\section*{Total-spin states of a Mn$^{3+}$--Mn$^{4+}$ pair}

\subsection*{Problem}

Model a pair of ions in a manganite as two localized spins $j_1$ and $j_2$, in units of $\hbar$, with assumed values $2j_1=4$ (Mn$^{3+}$) and $2j_2=3$ (Mn$^{4+}$). They are coupled by $H=-K\,\mathbf S_1\cdot\mathbf S_2$, with an assumed $K=2$~meV. The pair is prepared in the product state $|m_1;m_2\rangle=|1;-\tfrac12\rangle$. Find the amplitude and probability of each total spin $J$, and the mean energy.

\subsection*{Solution}

\paragraph{Conventions.} Let $\mathbf J=\mathbf S_1+\mathbf S_2$, with eigenstates $|J,M\rangle$; each $J=|j_1-j_2|,\dots,j_1+j_2$ occurs once. With Condon--Shortley phases and $f_j(m)=\sqrt{(j+m)!/(j-m)!}$, any angular momentum obeys
\begin{equation}\label{ladder}
J_+^k|j,m\rangle=\frac{f_j(m+k)}{f_j(m)}|j,m+k\rangle,\qquad
J_-^k|j,m\rangle=\frac{f_j(m)}{f_j(m-k)}|j,m-k\rangle,
\end{equation}
with zero beyond the multiplet's ends. Sums run over integers that keep all factorial arguments nonnegative. We use the Chu--Vandermonde identity, for integer $p\ge0$ and $y>0$,
\begin{equation}\label{cv}
\sum_{t=0}^{p}(-1)^t\binom pt\frac{(x)_t}{(y)_t}=\frac{(y-x)_p}{(y)_p},
\end{equation}
where $(x)_t=x(x+1)\cdots(x+t-1)$ and $(x)_0=1$.

\paragraph{Extremal projector.} The states with $M=J$ are spanned by $|J+p,J\rangle$ with integer $p\ge0$. On them define
\begin{equation}
P_J=\sum_k\frac{(-1)^k(2J+1)!}{k!\,(2J+k+1)!}\,J_-^kJ_+^k .
\end{equation}
By \eqref{ladder}, $J_-^kJ_+^k$ has eigenvalue $k!\binom pk(2J+p+1)_k$ on $|J+p,J\rangle$. By \eqref{cv}, $P_J$ then has eigenvalue $(1-p)_p/(2J+2)_p=\delta_{p0}$: in this subspace it projects orthogonally on total spin $J$.

\paragraph{Highest state.} Put $n=j_1+j_2-J$, $a=J+j_1-j_2$, $b=J-j_1+j_2$ and $\mu=J-j_1$. Apply $P_J$ to $|j_1;\mu\rangle$, which $S_{1+}$ annihilates, so that $J_+^k$ acts as $S_{2+}^k$. Expanding $J_-^k=(S_{1-}+S_{2-})^k$ binomially gives, for $r=0,\dots,n$,
\begin{align}
u_r&\equiv\langle j_1-r;\mu+r|P_J|j_1;\mu\rangle\nonumber\\
&=\frac{f_{j_1}(j_1)}{f_{j_1}(j_1-r)f_{j_2}(\mu)f_{j_2}(\mu+r)}
\sum_{k=r}^{n}\binom kr\frac{(-1)^k(b+k)!}{k!\,(2J+2)_k\,(n-k)!}\nonumber\\
&=(-1)^r\frac{(2J+1)!\,f_{j_1}(j_1)}{a!\,(2J+n+1)!\,f_{j_2}(\mu)}\,f_{j_1}(j_1-r)f_{j_2}(\mu+r).
\end{align}
The last step is \eqref{cv} with $t=k-r$, $p=n-r$, $x=b+r+1$ and $y=2J+r+2$. The projected vector has squared norm $u_0$. Dividing by $\sqrt{u_0}$, which fixes the phase by making the $m_1=j_1$ amplitude positive, yields
\begin{gather}
|J,J\rangle=N\sum_{r=0}^{n}(-1)^rf_{j_1}(j_1-r)f_{j_2}(\mu+r)\,|j_1-r;\mu+r\rangle,\\
N=\sqrt{\frac{(2J+1)!\,n!}{a!\,b!\,(2J+n+1)!}} .
\end{gather}

\paragraph{Lowering.} By \eqref{ladder}, $|J,M\rangle=[f_J(M)/f_J(J)]\,J_-^{J-M}|J,J\rangle$. The binomial term $\binom{J-M}{s}S_{1-}^sS_{2-}^{J-M-s}$ reaches $|m_1;m_2\rangle$, with $m_1+m_2=M$, from $r=j_1-m_1-s$. Collecting these terms gives Racah's first formula for the Clebsch--Gordan coefficient:
\begin{gather}
C_J\equiv\langle m_1;m_2|J,M\rangle=A\sum_sT_s,\qquad
A=\frac{N}{f_{j_1}(m_1)f_{j_2}(m_2)}\sqrt{\frac{(J+M)!\,(J-M)!}{(2J)!}},\\
T_s=\frac{(-1)^{s+j_1-m_1}\,(j_1+m_1+s)!\,(j_2+J-m_1-s)!}{s!\,(j_1-m_1-s)!\,(J-M-s)!\,(j_2-J+m_1+s)!}.
\end{gather}

\paragraph{Numbers.} Here $M=1/2$ and $j_1-m_1=1$, so $s\le1$. Squaring $\mathbf J=\mathbf S_1+\mathbf S_2$ gives the energies
\begin{equation}
E_J=-\frac K2\,[J(J+1)-j_1(j_1+1)-j_2(j_2+1)].
\end{equation}
In the table, $C_J^2$ is the probability and a dash marks a term outside the summation range.

\begin{center}
\begin{tabular}{crrrrrr}
$J$ & $T_0$ & $T_1$ & $A^{-2}$ & $C_J$ & $C_J^2$ & $E_J$ (meV)\\
\hline
$1/2$ & $-3$ & -- & $30$ & $-0.548$ & $0.300$ & $9.00$\\
$3/2$ & $-12$ & $12$ & $270$ & $0$ & $0$ & $6.00$\\
$5/2$ & $-18$ & $48$ & $2520$ & $0.598$ & $0.357$ & $1.00$\\
$7/2$ & -- & $72$ & $15120$ & $0.586$ & $0.343$ & $-6.00$
\end{tabular}
\end{center}

The probabilities sum to one. Total spin $3/2$ is absent, although the triangle rule allows it, because its two terms cancel. The model pair's mean energy is
\begin{equation}
\langle H\rangle=\sum_JC_J^2E_J=1.00\ \mathrm{meV}.
\end{equation}
As a check, the transverse part of $\mathbf S_1\cdot\mathbf S_2$ has zero expectation value in $|m_1;m_2\rangle$, so $\langle H\rangle=-Km_1m_2=1.00$~meV.

The total spin $J$ runs from $1/2$ to $7/2$ in the figure, which shows the terms $AT_0$ and $AT_1$ and their sum for $2j_1=4$, $2j_2=3$ and the state $|1;-\tfrac12\rangle$. Only the points, the amplitudes $C_J$, are physical; the curves guide the eye by continuing the factorials with the gamma function. The negative term alone contributes at $J=1/2$, the two cancel at $J=3/2$, and the positive term dominates at larger $J$.

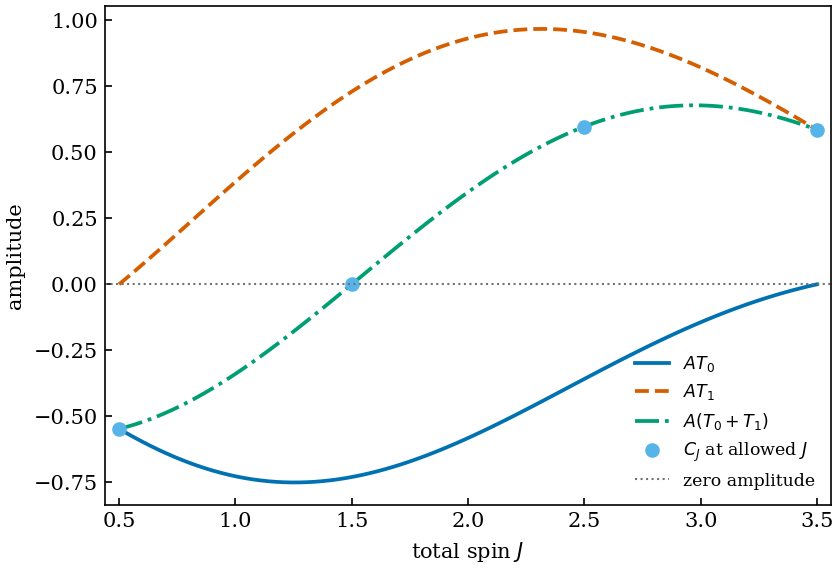

